Mariam and Tomasi want the narrowest square wire whose resistivity stays within 1.5 times bulk. Their model is a free-electron metal with surface and grain-boundary scattering. They find the width by Newton's method: follow the tangent to the limit, return to the curve, repeat. With three steps allowed, where should they start?

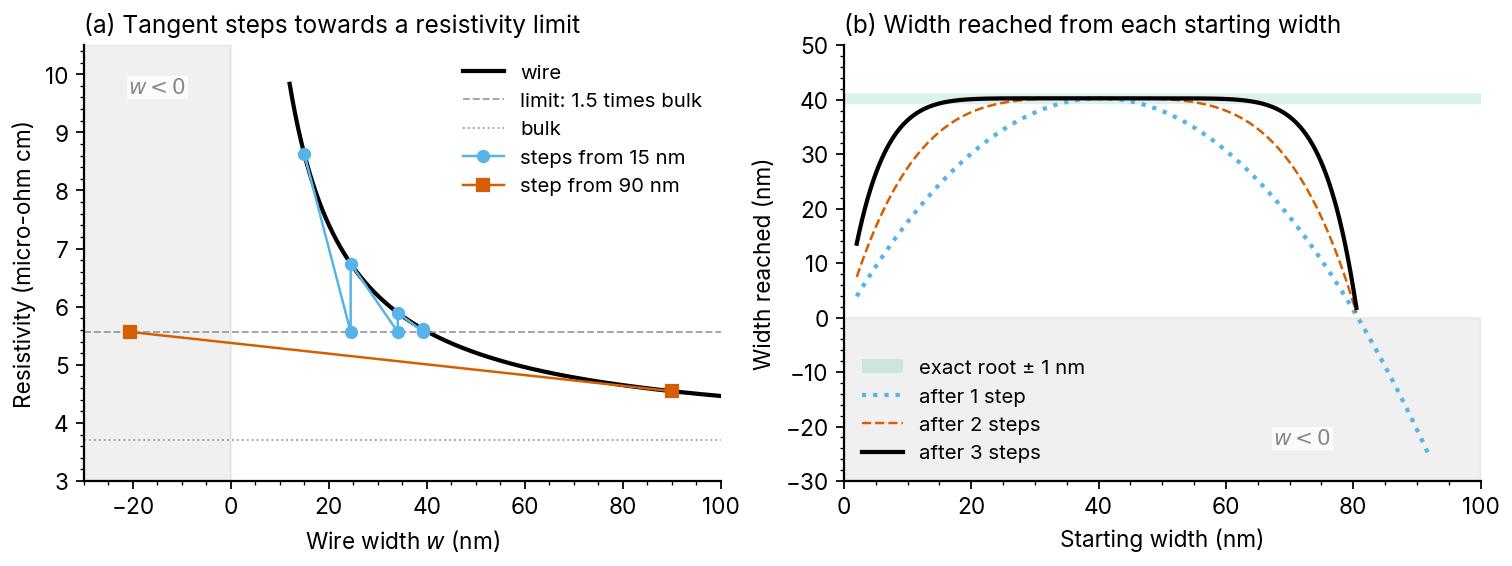

**Tomasi:** At 90 nm. In panel (a) the black curve is almost straight there, so its tangent should be trustworthy.

**Mariam:** I'd start narrower, even where the curve bends strongly. See where the dotted arch in panel (b) falls through zero: at about twice the width we're looking for. Beyond that, one step gives a negative width.

**Tomasi:** Why twice?

**Mariam:** The excess resistivity goes nearly as 1/width. For an exact 1/width law, each step squares the fractional error in width. At double the answer that error is 1, and squaring can't shrink it.

**Tomasi:** Then 30 nm, about a quarter too narrow, leaves roughly 1/16 after one step and 1/256 after two. The black plateau agrees.

**Mariam:** Start at 30, then. The plateau's 40 nm is above the 27 nm mean free path, as the surface formula requires. Round the final width up: the arches approach the green band's centre from below, and too narrow means too resistive.

A run of the calculation behind this took under 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
